# Absorption strength and a level shift in hydrogen

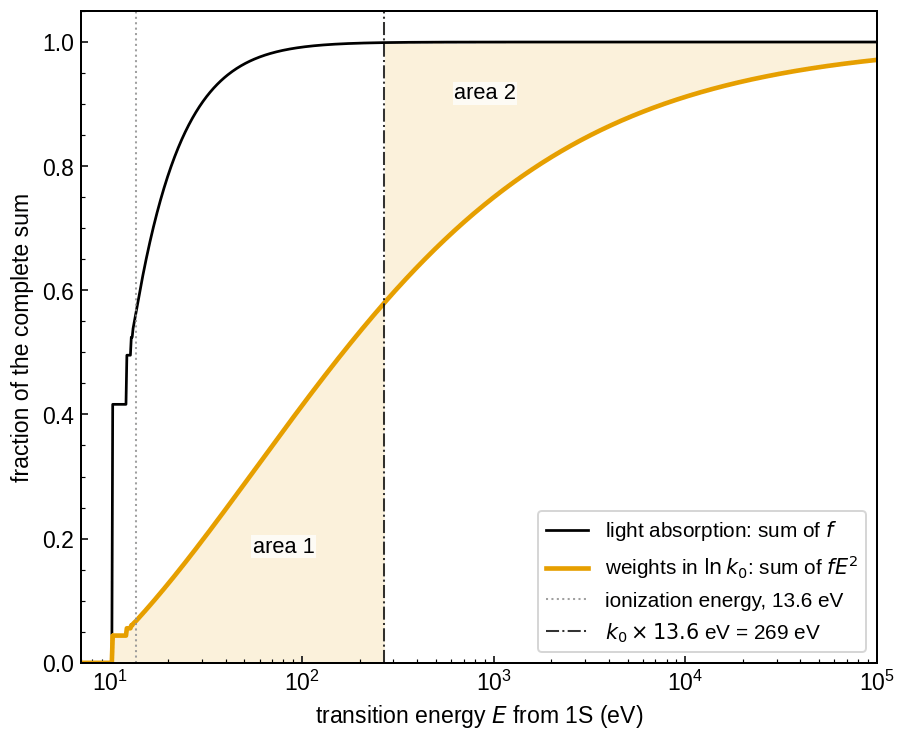

Both curves are running sums over transitions from the 1S state, calculated for nonrelativistic hydrogen in the dipole approximation. Light absorption measures the oscillator strengths $f$. Precise line frequencies reveal small level shifts, which depend on $\ln k_0$, the average of $\ln(E/13.6\ \text{eV})$ with weights $fE^2$.

**Exercise.** The first step of each curve is the same transition, 1S→2P, at 10.2 eV. Use the two step heights to find an upper limit for the share of the absorption strength that lies beyond the dash-dotted line. What does it mean for someone who wants $\ln k_0$ from absorption data?

**Solution.** The steps are about 0.42 (black) and 0.045 (orange), so at 10.2 eV one unit of absorption share carries $0.045/0.42\approx0.107$ units of orange weight. This ratio grows as $E^2$. At 269 eV it is

$$0.107\times(269/10.2)^2\approx75.$$

The orange curve still has about 0.42 to climb beyond the line. Every transition there has a ratio above 75, so the absorption share is less than

$$0.42/75\approx0.006.$$

Absorption data accurate to 1% of the total strength could miss this tail entirely, and with it about two fifths of the weight that determines $\ln k_0$.